# Shift and quasihole counting on the sphere

## Problem 1. The lowest Landau level

**Lecturer:** Take a model semiconductor channel with one parabolic band and fully polarised spin, and close it into a sphere. A uniform radial magnetic field sends $N_\phi$ flux quanta $h/e$ through the surface, where $N_\phi$ is a non-negative integer by Dirac's quantisation condition. We confine all $N$ electrons to the lowest Landau level, drop their constant kinetic energy, and measure angular momenta in units of $\hbar$. From the polar angle $\theta$ and the azimuth $\varphi$ we form the spinor coordinates

$$u=\cos\frac{\theta}{2}\,e^{i\varphi/2},\qquad v=\sin\frac{\theta}{2}\,e^{-i\varphi/2}.$$

By the theory of monopole harmonics, with a suitable gauge and sense of the field, the lowest level consists of the homogeneous polynomials of degree $N_\phi$ in $u$ and $v$. The rotation generators are

$$L_+=u\,\partial_v,\qquad L_-=v\,\partial_u,\qquad L_z=\tfrac12\,(u\,\partial_u-v\,\partial_v).$$

A family of states has filling factor $\nu$ and *shift* $S$ if its members occur at

$$N_\phi=\frac{N}{\nu}-S, \tag{1}$$

with $\nu$ and $S$ independent of $N$. Find the number of orbitals, their angular momentum, and the shift of the filled level.

### Solution

**Student:** The monomials $u^av^{N_\phi-a}$ with $a=0,\dots,N_\phi$ form a basis, with $L_z=a-N_\phi/2$. The top one is annihilated by $L_+$, so $\mathbf L^2=L_-L_++L_z(L_z+1)$ assigns it angular momentum $N_\phi/2$. Repeated lowering reaches all the others. But that makes $N_\phi+1$ orbitals. Shouldn't there be one per flux quantum?

**Lecturer:** Each added flux quantum adds one orbital, which fixes the slope and leaves the constant open. At $N_\phi=0$ the constant function is already an orbital. The filled level therefore has $N_\phi=N-1$, and (1) gives $\nu=1$ and $S=1$.

## Problem 2. Two electrons

**Lecturer:** For several electrons, each generator is the sum of the one-electron generators. Define

$$w_{ij}=u_iv_j-u_jv_i.$$

Decompose the polynomials of degree $N_\phi$ in each of two spinors into angular momentum multiplets, and find which multiplets electrons can occupy.

### Solution

**Lecturer:** We have $L_+w_{12}=u_1u_2-u_2u_1=0$ and $L_-w_{12}=v_1v_2-v_2v_1=0$, and both terms of $w_{12}$ have $L_z=0$. The generators are first-order derivatives, so by the product rule they pass through any power of $w_{12}$. Now consider

$$\Phi_k=w_{12}^{\,k}\,(u_1u_2)^{N_\phi-k},\qquad k=0,\dots,N_\phi.$$

It has degree $N_\phi$ in each spinor, is annihilated by $L_+$, and has $L_z=N_\phi-k$. It is thus the top state of a multiplet with $L=N_\phi-k$. Lowering leaves the factor $w_{12}^k$ intact, so every member of the multiplet contains it.

**Student:** You guessed those functions. How do you know that you missed none?

**Lecturer:** Multiplets with different $L$ are linearly independent, so we can add their dimensions. The sum of consecutive odd numbers gives, for $0\le q\le N_\phi$,

$$\sum_{k=q}^{N_\phi}\bigl[2(N_\phi-k)+1\bigr]=(N_\phi-q+1)^2. \tag{2}$$

At $q=0$ this is $(N_\phi+1)^2$, the dimension of the whole two-particle space. Exchange multiplies $\Phi_k$ by $(-1)^k$ and commutes with lowering, so spin-polarised electrons occupy the multiplets with odd $k$.

**Student:** What does $k$ have to do with the distance between them?

**Lecturer:** Inserting the spinor coordinates gives

$$|w_{12}|^2=\tfrac12\bigl[1-\cos\theta_1\cos\theta_2-\sin\theta_1\sin\theta_2\cos(\varphi_1-\varphi_2)\bigr]=\sin^2\frac{\gamma}{2},$$

where $\gamma$ is the angle between the two positions. A state of multiplet $k$ therefore vanishes at least as fast as $\gamma^k$ when the electrons meet.

## Problem 3. The zero modes of a repulsion

**Lecturer:** Fix an odd integer $m\ge3$ and take $N\ge2$. Let $P_{ij}^{(k)}$ project the pair $i,j$ onto multiplet $k$, with $P_{ij}^{(k)}=0$ for $k>N_\phi$. Our model is the pseudopotential Hamiltonian

$$H=\sum_{i<j}\;\sum_{\substack{k\ \mathrm{odd}\\ k<m}}V_k\,P_{ij}^{(k)},\qquad V_k>0. \tag{3}$$

A *zero mode* is an antisymmetric state with $H\Psi=0$. Show that an antisymmetric $\Psi$ is a zero mode if and only if every $w_{ij}^m$ divides it.

### Solution

**Student:** The projectors of overlapping pairs need not commute. How can you treat the pairs one at a time?

**Lecturer:** Positivity does it. The expectation value is a sum of non-negative terms,

$$\langle\Psi|H|\Psi\rangle=\sum_{i<j}\sum_k V_k\,\bigl\|P_{ij}^{(k)}\Psi\bigr\|^2,$$

with $k$ running as in (3). If $H\Psi=0$, each term vanishes, and if each term vanishes, $H\Psi=0$. Antisymmetry has already removed the even $k$. A zero mode is therefore a state in which every pair lies in the multiplets $k\ge m$, and all of these contain $w_{ij}^m$.

**Student:** That proves one direction. Couldn't a polynomial contain $w_{12}^m$ and still have a component with smaller $k$?

**Lecturer:** The two-particle polynomials divisible by $w_{12}^m$ are $w_{12}^m$ times an arbitrary polynomial of degree $N_\phi-m$ in each spinor. For $N_\phi\ge m$ they form a space of dimension $(N_\phi-m+1)^2$. By (2) with $q=m$, the multiplets $k\ge m$ span a subspace of that same dimension, so the two spaces coincide. For $N_\phi<m$ both spaces are zero. The coordinates of the other electrons ride along as coefficients.

**Student:** Then the answer doesn't depend on the strengths $V_k$?

**Lecturer:** It holds for any positive $V_k$. The form (3) is a premise, however, and every count below is a count of the zero modes of this Hamiltonian.

## Problem 4. The Laughlin state and its shift

**Lecturer:** Find the smallest flux at which a zero mode exists. Determine that state, its angular momentum and its shift.

### Solution

**Student:** I would multiply all the factors together and get the Laughlin state,

$$\Psi_m=\prod_{i<j}w_{ij}^{\,m}.$$

With $z_i=u_i/v_i$ we have $w_{ij}=v_iv_j(z_i-z_j)$, so this is a symmetric factor times an odd power of the Vandermonde determinant, and it is antisymmetric. But divisibility by each factor needn't mean divisibility by their product. Might some polynomial of lower degree do the job?

**Lecturer:** Each $w_{ij}$ is a quadratic form of rank four, whereas a product of two linear forms has rank at most two. So the $w_{ij}$ are irreducible, and those of different pairs are not proportional. Unique factorisation of polynomials then forces every zero mode into the form

$$\Psi=\Psi_m\,F. \tag{4}$$

Each electron appears in $N-1$ pairs, so $\Psi_m$ has degree $m(N-1)$ in each spinor. The polynomial $F$ must be symmetric and homogeneous in each spinor, of degree

$$n=N_\phi-m(N-1). \tag{5}$$

Conversely, by Problem 3 every nonzero $F$ of this kind gives a zero mode. For $n<0$ there is none. For $n=0$ the factor $F$ is a constant, and $\Psi_m$ is the unique zero mode. The generators annihilate every $w_{ij}$, so $\Psi_m$ has $L=0$. Comparing $N_\phi=mN-m$ with (1) gives

$$\boxed{N_\phi=m(N-1),\qquad L=0,\qquad \nu=\frac1m,\qquad S=m.}$$

**Student:** But $N/N_\phi$ is not $1/m$ for this state.

**Lecturer:** In (1), $1/\nu$ is a slope: each added electron requires $m$ more flux quanta. The ratio $N/N_\phi=N/[m(N-1)]$ tends to $1/m$ as $N$ grows, while the difference $mN-N_\phi$ equals $m$ at every $N$.

## Problem 5. Extra flux

**Lecturer:** Raise the flux by $n\ge0$ quanta above the Laughlin value, keeping $N$ fixed. Count the linearly independent zero modes.

### Solution

**Student:** By (4) I should count the factors $F$. But couldn't two different factors give the same state once they are multiplied by $\Psi_m$?

**Lecturer:** A product of nonzero polynomials is nonzero, so $\Psi_m(F-F')=0$ implies $F=F'$. The zero modes and the factors form spaces of equal dimension.

**Student:** Then each particle in $F$ has the $n+1$ monomials $u^av^{n-a}$ at its disposal. A basis of symmetric polynomials is labelled by how many particles take each monomial, so I need the number of ways of writing $N$ as an ordered sum of $n+1$ non-negative integers. Arranging $N$ dots and $n$ dividers in a row gives

$$\boxed{D(N,n)=\frac{(N+n)!}{N!\,n!}.} \tag{6}$$

By Problem 1 those monomials carry angular momentum $n/2$. So what I have counted is $N$ bosons, each of angular momentum $n/2$.

## Problem 6. Quasiholes as bosons

**Lecturer:** Show that the same space transforms under rotations like $n$ bosons, each of angular momentum $N/2$, and identify these objects in the wave function.

### Solution

**Student:** Such bosons have $N+1$ orbitals, and exchanging $N$ with $n$ leaves (6) unchanged, so the dimensions agree. That doesn't prove that the multiplets agree.

**Lecturer:** For that we construct a basis. Pick a point of the sphere with spinor $(\alpha,\beta)$ and form

$$A(\alpha,\beta)=\prod_{i=1}^N(\beta u_i-\alpha v_i)=\sum_{r=0}^N(-\alpha)^{N-r}\beta^{\,r}\,s_r. \tag{7}$$

This factor is symmetric, uses one flux quantum, and vanishes whenever an electron reaches the chosen point. We call it a *quasihole* at that point. The coefficient $s_r$ is the sum of all products in which $r$ electrons contribute $u_i$ and the other $N-r$ contribute $v_i$.

The generator $L_+$ turns one $v_i$ into $u_i$, and each term of $s_{r+1}$ arises in this way from $r+1$ terms of $s_r$. Counting in the same way for $L_-$ gives

$$L_+s_r=(r+1)\,s_{r+1},\qquad L_-s_r=(N-r+1)\,s_{r-1},\qquad L_zs_r=\Bigl(r-\frac N2\Bigr)s_r,$$

with $s_{-1}=s_{N+1}=0$. The $N+1$ polynomials $s_r$ therefore form one multiplet of angular momentum $N/2$. For $n$ extra flux quanta, take the products

$$F=s_{r_1}s_{r_2}\cdots s_{r_n},\qquad 0\le r_1\le\dots\le r_n\le N. \tag{8}$$

**Student:** There are $D(N,n)$ of those, but they might be linearly dependent.

**Lecturer:** Set every $v_i=1$, which loses nothing because the degree in each spinor is fixed. Then $s_0=1$, and $s_1,\dots,s_N$ become the elementary symmetric polynomials of the $u_i$. By the fundamental theorem on symmetric polynomials these are algebraically independent. Different products (8) are different monomials in them, so the products are linearly independent and form a basis.

The generators pass through $\Psi_m$ and act on (8) factor by factor, and the order of the factors is immaterial. This is the action on the symmetrised states of $n$ particles of angular momentum $N/2$.

**Student:** You haven't shown that your basis is orthogonal, as boson occupation states are.

**Lecturer:** The multiplet content follows from the linear action of the generators, so the argument needs no orthogonality. The zero modes have the multiplets of $n$ bosons of angular momentum $N/2$.

## Problem 7. Exclusion statistics

**Lecturer:** Let $d$ be the dimension of the space available to one particle when the other $n-1$ are held fixed. Haldane's exclusion parameter $g$ and the associated state count are defined by

$$\Delta d=-g\,\Delta n,\qquad D=\frac{(d+n-1)!}{n!\,(d-1)!}, \tag{9}$$

where the change is taken in a fixed system, which here means at fixed $N_\phi$. Bosons in $G$ orbitals have $d=G$ and $g=0$. Fermions have $d=G-n+1$ and $g=1$. Find $g$ for the quasiholes.

### Solution

**Student:** Hold $n-1$ factors (7) fixed and move the last one over the sphere. It spans all the $s_r$, so $d=N+1$, and the count in (9) reproduces (6). But this $d$ doesn't contain $n$. Doesn't that make $g=0$, as it should be for the bosons we just found?

**Lecturer:** You are holding $N$ fixed, so by (5) each new quasihole brings a new flux quantum and changes the system. At fixed $N_\phi$ you must eliminate $N$ instead:

$$d=N+1=\frac{N_\phi-n}{m}+2,\qquad\text{so}\qquad \boxed{g=\frac1m.}$$

The quasiholes are counted like bosons at each $n$, but the number of orbitals open to them shrinks as $n$ grows.

**Student:** A dimension can't fall by a fraction.

**Lecturer:** At fixed flux, (5) makes $n$ change in steps of $m$. Removing one electron creates $m$ quasiholes and lowers $d$ by one, and $g$ is the ratio of these two integers. The same step raises the charge by the elementary charge $e$, which is $e/m$ per added quasihole.

## Problem 8. Eight electrons with two quasiholes

**Lecturer:** Take $N$ = 8 electrons with $n$ = 2 quasiholes at $N_\phi$ = 23. Find $m$, the shift, the number of zero modes and their multiplets. Then remove one electron at the same flux and compare the new count with those for bosons and fermions.

### Solution

**Student:** Equation (5) gives $m=(N_\phi-n)/(N-1)$ = 3, so (3) contains the single pseudopotential $V_1$. The Laughlin state lies at $N_\phi$ = 21, with shift $S$ = 3.

At the given flux there are 24 orbitals and $\binom{N_\phi+1}{N}$ = 735471 antisymmetric states. By (6), the zero modes among them number

$$D(N,2)=\frac{(N+2)(N+1)}{2},$$

which is 45. Each quasihole has angular momentum $N/2$ = 4, and so $d$ = 9 orbitals. Why shouldn't two of them couple to every $L$ from 0 to $N$?

**Lecturer:** Count the basis states (8) by their eigenvalue $M$ of $L_z$. The product $s_rs_{r'}$ with $r\le r'$ has $M=r+r'-N$. For $0\le M\le N$, the condition $r'\le N$ requires $r\ge M$, and $r\le r'$ requires $r\le(N+M)/2$. The number of states is therefore

$$c(M)=\Bigl\lfloor\frac{N-M}{2}\Bigr\rfloor+1.$$

| $M$ | 8 | 7 | 6 | 5 | 4 | 3 | 2 | 1 | 0 |
|---|---|---|---|---|---|---|---|---|---|
| $c(M)$ | 1 | 1 | 2 | 2 | 3 | 3 | 4 | 4 | 5 |

Every multiplet with $L\ge M$ contributes one state to $c(M)$, so angular momentum $L$ occurs $c(L)-c(L+1)$ times, with $c(N+1)=0$. This difference is one for even $N-L$ and zero for odd $N-L$. The zero modes form the multiplets

$$\boxed{L=0,\ 2,\ 4,\ 6,\ 8,}$$

once each. Their dimensions add up to 1 + 5 + 9 + 13 + 17 = 45, in agreement with (6).

**Student:** One of them has $L=0$. Why can't I call that the Laughlin state and read off a shift of $mN-N_\phi$ = 1?

**Lecturer:** That singlet is $\Psi_3$ times a factor $F$ of degree two in each spinor, so it contains two quasiholes, and it shares its energy with 44 other states. The Laughlin shift belongs to the smallest flux that admits a zero mode, where the zero mode is unique.

**Student:** Then I remove one electron at $N_\phi$ = 23. That leaves $N$ = 7, and (5) gives $n$ = 5. Starting from $d$ = 9 at two particles and adding three, the rule (9) gives:

| Particles | $g$ | new $d$ | new count |
|---|---|---|---|
| bosons | 0 | 9 | 1287 |
| quasiholes | 1/3 | 8 | 792 |
| fermions | 1 | 6 | 252 |

**Lecturer:** The direct count (6) for these values of $N$ and $n$ is 792, which lies between the fermion and boson counts and equals the middle entry. At $N_\phi$ = 23, the step from 45 zero modes with two quasiholes to 792 with five is thus the one prescribed by exclusion statistics $g=1/3$.

The quasihole count peaks at $n$ = 11 and then falls as further electrons are removed and $d$ shrinks, whereas the boson count keeps rising and the fermions run out of orbitals beyond $n$ = 10. The figure shows the rule (9) for the three values of $g$, each starting from $d$ = 9 at two particles, with the curves continued between integers by the gamma function. The direct counts (6) at $N_\phi$ = 23, from $N$ = 8 down to two electrons, all lie on the curve for $g=1/3$.

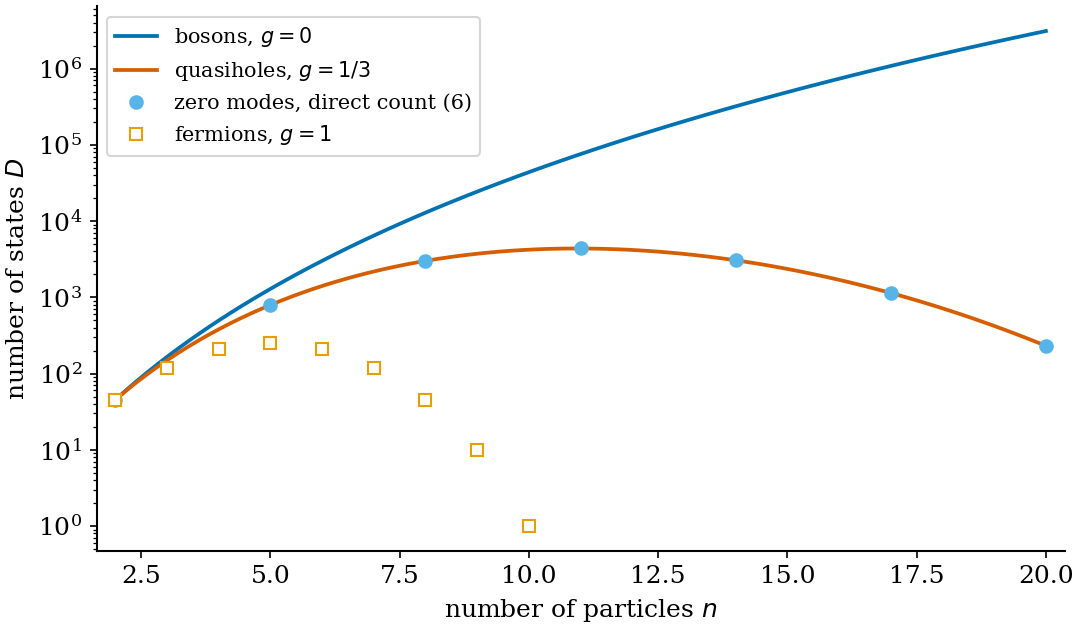

